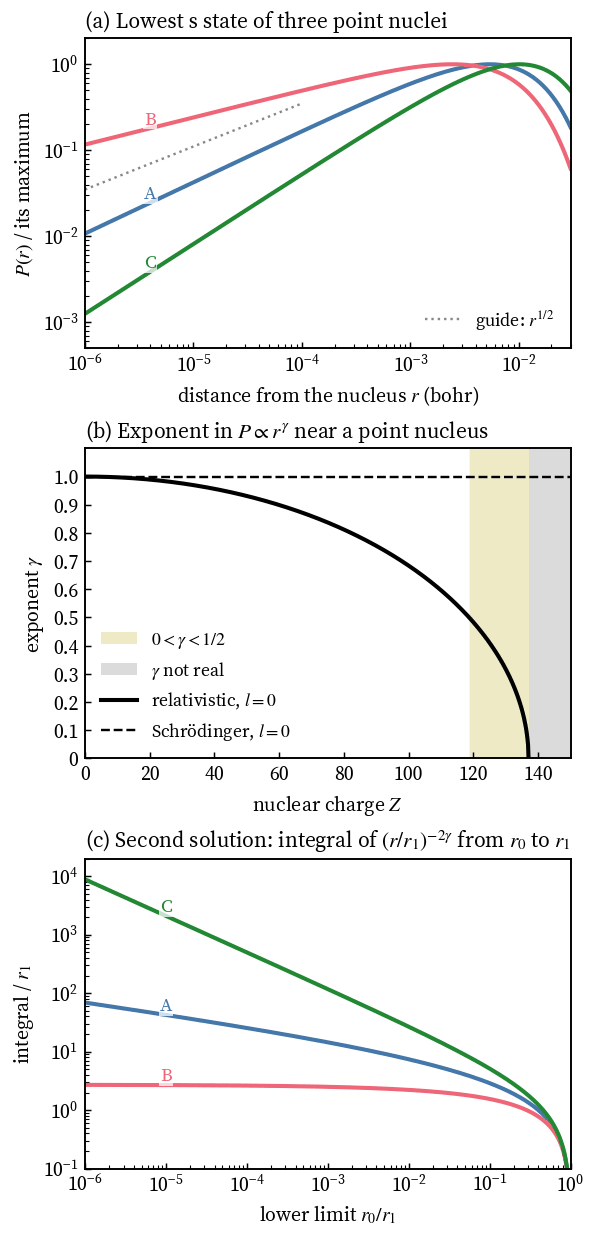

Hi Nilufar,

Curve B belongs to $Z\approx130$, and yes, your solver needs an explicit condition at the origin for it.

The charge comes from the straight left part of B in panel (a). These are one-electron ground states from the Dirac equation, with $P$ equal to $r$ times the large radial component. Close to a point nucleus $P\propto r^{\gamma}$, so the slope on the log-log axes is $\gamma$ itself. B climbs from about 0.12 at $10^{-6}$ bohr to about 0.5 at $10^{-4}$ bohr, which gives

$$\gamma\approx\frac{\log_{10}(0.5/0.12)}{2}\approx0.31 .$$

Since $\gamma=\sqrt{1-Z^2/c^2}$ with $c\approx137$ in atomic units,

$$Z\approx137\sqrt{1-0.31^2}\approx130 .$$

You can trust this more than a slope read by eye would suggest. Panel (b) shows why: the solid curve drops so steeply at this end that an error of 0.02 in $\gamma$ moves $Z$ by only about 1. On the flatter part, where C belongs, the same error costs about 4 charges.

The condition at the origin has to do with the second solution, $r^{-\gamma}$. Normally you discard it because its square can't be integrated down to $r=0$. Panel (c) tests exactly that, by moving the lower limit $r_0$ towards the nucleus with the outer limit $r_1$ fixed. B levels off, so normalizability rejects nothing, and you have to impose $r^{+\gamma}$ yourself.

The plateau also gives you a second measurement of the charge. Its height is $h=1/(1-2\gamma)$, so

$$\gamma=\tfrac12\left(1-\frac1h\right).$$

Read $h$ off the left end of B and put it in; you should land within about 0.01 of the slope result.

For A, compare its slope in (a) with the dotted guide, which marks the limiting exponent $\tfrac12$. That settles whether A needs the extra condition too, and the two-decade reading I used for B will give you its charge. Don't judge A by the size of its integral in (c). Just above $\gamma=\tfrac12$ the divergence is so slow that a grid starting at $r_0/r_1=10^{-6}$ still returns a harmless-looking number below 100.

All this holds for point nuclei. A real heavy nucleus has a radius of roughly $10^{-4}$ bohr, so the stretch I used for the slope would lie mostly inside it. There the potential stays finite, the regular solution starts as $P\propto r$, and the ambiguity disappears. If your code has a finite-nucleus option, switching it on is the cleaner fix for B.

Best,
Tomasi